# Steady drain current of a PEDOT:PSS electrochemical transistor: where does $V_D/2$ come from?

I am modelling a depletion-mode transistor with a p-type PEDOT:PSS film as its channel and aqueous sodium chloride between film and gate. The film has width $W$, thickness $d$, length $L$, hole mobility $\mu$ and volumetric capacitance $C^*$. I want to derive

$$I_D=\frac{Wd}{L}\,\mu C^*\left(V_T-V_G+\frac{V_D}{2}\right)V_D$$

for negative drain voltage, together with the saturated current. Three points are unclear to me:

1. Does the derivation have to neglect hole diffusion?
2. Why does half the drain voltage appear, although the hole density varies nonlinearly along the film?
3. The formula is a parabola in $V_D$. Why does the current stay constant beyond the vertex instead of turning back?

---

## Answer

Diffusion need not be neglected: it is included if $V$ denotes the electrochemical potential of the holes. The half comes from integrating a conductivity that is linear in $V$. The current stays constant beyond the vertex because the hole density stops at zero, whereas the parabola continues it to negative values.

### Conventions and premises

Let $x$ run from the source at $x=0$ to the drain at $x=L$, and let $q>0$ be the elementary charge. The drain current $I_D$ is positive when conventional current enters the film from the drain terminal. The source is the zero of voltage.

Let $\tilde\mu_h$ be the electrochemical potential of a hole. Define

$$V(\mathbf r)=\frac{\tilde\mu_h(\mathbf r)-\tilde\mu_h(\text{source})}{q}.$$

The model rests on these premises:

- **Geometry.** The film is a uniform, isothermal block. Source and drain cover its two end faces and make contact without a voltage drop, so $V=0$ at $x=0$ and $V=V_D$ at $x=L$. Holes cross no other face.
- **Neutrality.** Holes of density $p$ and sodium ions of density $c$ together balance fixed sulfonate groups of density $s$, so $p+c=s$. Chloride stays outside the film.
- **Ions.** The state is steady, and the water is at rest with uniform chemical potential. Sodium ions move through film and electrolyte with a positive conductivity $\sigma_c$, driven by the gradient of their own electrochemical potential. None of them crosses the outer boundary of this region. The composition of the electrolyte is fixed.
- **Gate.** The gate potential differs from the sodium electrochemical potential in the electrolyte, divided by $q$, by a constant. The origin of $V_G$ is chosen so that the film has hole density $p_0$ where $V_G=V$.
- **Charging.** The film is in local equilibrium. Its added sodium charge per volume is proportional to $V_G-V$, with constant factor $C^*$, from $V_G-V=0$ until the holes are used up.
- **Hole transport.** The hole current density is $\mathbf j=-q\mu p\nabla V$ with constant $\mu$.

The voltages satisfy $0\le V_G<V_T$ and, up to the section on saturation, $V_G-V_T<V_D<0$. The threshold $V_T$ is defined in step 2.

### Where diffusion went

Split the electrochemical potential into an electrostatic and a chemical part, $\tilde\mu_h=q\phi+\zeta(p)$. The transport law becomes

$$\mathbf j=-q\mu p\nabla\phi-\mu p\,\frac{d\zeta}{dp}\nabla p .$$

The first term is drift. The second is diffusion, with diffusion coefficient $D=(\mu p/q)\,d\zeta/dp$. Both are contained in $-q\mu p\nabla V$, so neither has to be dropped. The applied drain voltage is a difference of $V$, which makes $V$ the variable that the boundary conditions fix.

### Step 1: the sodium ions are in equilibrium

Let $\varphi_c$ be the electrochemical potential of sodium ions divided by $q$. Their current density is $\mathbf j_c=-\sigma_c\nabla\varphi_c$, and in the steady state $\nabla\cdot\mathbf j_c=0$. Multiply this by $\varphi_c$ and integrate over film and electrolyte. The divergence theorem gives

$$0=\oint\varphi_c\,\mathbf j_c\cdot d\mathbf A-\int\mathbf j_c\cdot\nabla\varphi_c\,d^3r
=\int\sigma_c|\nabla\varphi_c|^2\,d^3r .$$

The surface term vanishes because no sodium crosses the boundary. The remaining integrand is nonnegative, so $\nabla\varphi_c=0$ everywhere. By the gate premise, $\varphi_c$ equals $V_G$ plus a constant throughout the film, including the part next to the drain.

### Step 2: hole density as a function of voltage

A uniform shift of the electrostatic potential changes the electrochemical potentials of holes and sodium ions by equal amounts. It leaves the composition of the neutral film unchanged. The local composition therefore depends on the difference of the two potentials, which is $V_G-V$ up to a constant.

Let $c_0$ be the sodium density at $V_G=V$, where $p=p_0$. The charging premise reads

$$q(c-c_0)=C^*(V_G-V).$$

Neutrality gives $p-p_0=-(c-c_0)$: each added sodium ion replaces one hole. Hence

$$p=p_0-\frac{C^*}{q}(V_G-V)=\frac{C^*}{q}\,(V_T-V_G+V),
\qquad V_T=\frac{qp_0}{C^*}.$$

The threshold $V_T$ is the value of $V_G-V$ at which the hole density reaches zero. Write

$$u=V_T-V_G>0 .$$

At the source the density is $p_S=C^*u/q$. At the drain it is $p_D=C^*(u+V_D)/q$, which is smaller because $V_D<0$. The condition $V_D>V_G-V_T$ states that $p_D$ is positive.

### Step 3: a linear problem inside the nonlinear one

Inserting the density into the transport law gives

$$\mathbf j=-\mu C^*(u+V)\nabla V .$$

The product on the right is a gradient. Define

$$\Psi(V)=\int_0^V(u+V')\,dV'=uV+\frac{V^2}{2},
\qquad\text{so that}\qquad \mathbf j=-\mu C^*\nabla\Psi .$$

Steady hole flow requires $\nabla\cdot\mathbf j=0$, hence $\nabla^2\Psi=0$. The boundary values are $\Psi=0$ at the source face and $\Psi=\Psi(V_D)$ at the drain face. On the other faces the normal derivative of $\Psi$ is zero. The function

$$\Psi=\Psi(V_D)\,\frac{x}{L}$$

meets all these conditions.

It is also the unique solution. The difference $\delta$ of two solutions is harmonic, vanishes on the end faces and has zero normal derivative on the others. Multiplying $\nabla^2\delta=0$ by $\delta$ and integrating by parts gives $\int|\nabla\delta|^2d^3r=0$. Thus $\delta$ is constant, and its value on the end faces makes it zero.

Since $d\Psi/dV=u+V$ is positive in the stated range, each value of $\Psi$ belongs to one value of $V$. The voltage therefore depends on $x$ alone, and the current is spread evenly over the cross-section $Wd$.

### Step 4: the drain current

The current density along $+x$ is $j_x=-\mu C^*\Psi(V_D)/L$. Current entering from the drain terminal flows along $-x$, so $I_D=-Wd\,j_x$. This gives

$$\boxed{I_D=\frac{Wd}{L}\,\mu C^*\left(V_T-V_G+\frac{V_D}{2}\right)V_D},
\qquad V_G-V_T<V_D<0 .$$

The bracket is positive in this range and $V_D$ is negative, so $I_D$ is negative: conventional current flows from source to drain inside the film.

With the abbreviation $K=Wd\mu C^*/L$, completing the square yields

$$I_D=-\frac K2\left[u^2-(u+V_D)^2\right]
=-\frac{Wd\,\mu q^2}{2LC^*}\left(p_S^2-p_D^2\right).$$

The current is thus fixed by the hole densities at the two ends.

### Why half the drain voltage appears

Equating $\Psi(V)$ with $\Psi(V_D)x/L$ and solving for the root with $u+V>0$ gives the voltage profile

$$u+V(x)=\sqrt{u^2-\frac xL\left[u^2-(u+V_D)^2\right]} .$$

The hole density is proportional to this square root, so it is indeed nonlinear in $x$. Thin slices of the film are in series, however, and their resistances add. The resistance of a slice is proportional to $dx/(u+V)$. The effective value of $u+V$ is therefore its harmonic mean over the length:

$$\left[\frac1L\int_0^L\frac{dx}{u+V(x)}\right]^{-1}=u+\frac{V_D}{2}.$$

To verify this, use $dx=(K L/I_D)(u+V)\,dV$, which follows from the current law. The integral becomes $KLV_D/I_D$, and the inverse of its $L$-th part is $I_D/(KV_D)=u+V_D/2$.

The arithmetic mean over the length is a different quantity. With $b=u+V_D$, integrating the square root gives

$$\overline{u+V}=\frac23\,\frac{u^2+ub+b^2}{u+b}
=\frac{u+b}{2}+\frac{(u-b)^2}{6(u+b)} .$$

It exceeds $u+V_D/2=(u+b)/2$ by the last term. This mean does not determine the current, but it counts the ions. The number of sodium ions added to the film, relative to the state $V_G=V$, is

$$N=\frac{WdL\,C^*}{q}\left(V_T-\overline{u+V}\right),$$

because $V_G-V=V_T-(u+V)$.

### Step 5: saturation

The slope of the output curve is

$$\frac{\partial I_D}{\partial V_D}=K(u+V_D).$$

It falls to zero as $V_D$ approaches $-u=V_G-V_T$, where $p_D$ vanishes. At this point the current magnitude is

$$\boxed{|I_D|_{\rm sat}=\frac{Wd\,\mu C^*}{2L}\,(V_T-V_G)^2}.$$

For $V_D<-u$ the linear density formula would give negative values near the drain. To treat this range, let the density fall linearly to a small positive residue $p_m$ and remain there, and take $p_m\to0$ at the end. With $v_m=qp_m/C^*<u$, the factor $u+V$ in the current law is replaced by $\max(v_m,u+V)$.

This factor is positive, so the argument of step 3 holds with the new integral. The current magnitude is $K S$, where

$$S=\int_{V_D}^{0}\max(v_m,u+V)\,dV
=\frac{u^2}{2}+v_m\left(|V_D|-u\right)+\frac{v_m^2}{2}.$$

As $v_m\to0$, $S$ tends to $u^2/2$ for every fixed $V_D<-u$. The current therefore stays at the saturated value.

The transformed potential is linear in $x$, so the length $\ell$ of the region with density $p_m$ is its share of the integral:

$$\frac{\ell}{L}=\frac{v_m\left(|V_D|-u+v_m\right)}{S}\longrightarrow0 .$$

The voltage beyond $-u$ drops across this shrinking region. The field there grows as $1/v_m$ while the density falls as $v_m$, and their product carries the same current.

### Response to the gate

Differentiating at fixed $V_D$ gives

$$\frac{\partial I_D}{\partial V_G}=
\begin{cases}
-KV_D, & V_G-V_T<V_D<0,\\
K(V_T-V_G), & V_D<V_G-V_T.
\end{cases}$$

Both values are positive. Since $I_D$ is negative, a more positive gate reduces the current magnitude, which is the depletion-mode behaviour. The two expressions agree at $V_D=V_G-V_T$.

### Numerical illustration

Take a model film of the PEDOT:PSS kind, gated through aqueous sodium chloride and obeying the premises above. Its dimensions are $W=$ 100 µm, $L=$ 10 µm and $d=$ 100 nm. The material parameters are assumed:

- hole mobility $\mu=$ 1 cm² V⁻¹ s⁻¹ (assumed),
- volumetric capacitance $C^*=$ 40 F cm⁻³ (assumed),
- hole density $p_0=$ 1.5 × 10²⁰ cm⁻³ at $V_G=V$ (assumed).

The applied voltages are $V_G=$ 0.2 V and $V_D=-|V_D|$ with $|V_D|=$ 0.3 V.

**Threshold.** From $V_T=qp_0/C^*$ one obtains $V_T=$ 0.601 V, hence $u=V_T-V_G=$ 0.401 V. Since $|V_D|<u$, the film has holes along its whole length and the first boxed formula applies.

**Current.** The prefactor is $K=$ 4 mA V⁻². The drain current is

$I_D=K(u+V_D/2)V_D=$ −0.301 mA.

The saturated magnitude at the same gate voltage is 0.321 mA, so the film carries a fraction 0.937 of it.

$|V_D|$ is varied in the plot at fixed $V_G=$ 0.2 V, with the dimensions and material parameters of the film as listed above. The current magnitude of the model and the parabola coincide up to $|V_D|=u=$ 0.401 V. Beyond this voltage the current stays at its saturated value, whereas the continued parabola turns back towards zero.

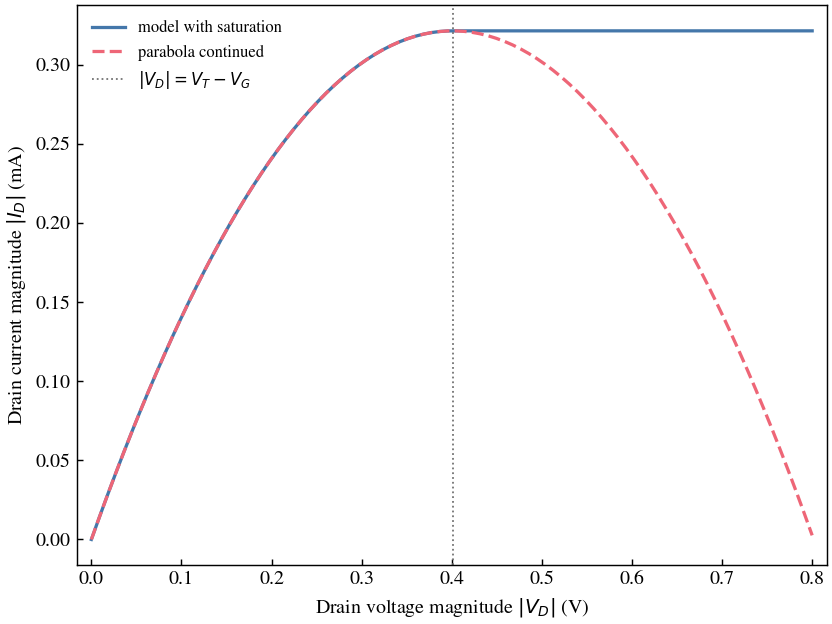

**Check in the middle of the film.** At $x=L/2$ the profile gives $u+V=$ 0.292 V and a hole density of 7.30 × 10¹⁹ cm⁻³. Differentiating the profile gives

$$\left|\frac{dV}{dx}\right|=\frac{u^2-(u+V_D)^2}{2L\,(u+V)},$$

which is 257 V cm⁻¹ there. The product $Wd\,q\mu p\,|dV/dx|$ is 0.301 mA, equal to the magnitude of $I_D$ found above.

**Ions.** The length average of $u+V$ is 0.281 V. The film has therefore taken up $N=$ 7.99 × 10⁹ sodium ions relative to the state $V_G=V$, and has lost the same number of holes.

These values belong to the model film with its assumed mobility, capacitance and hole density.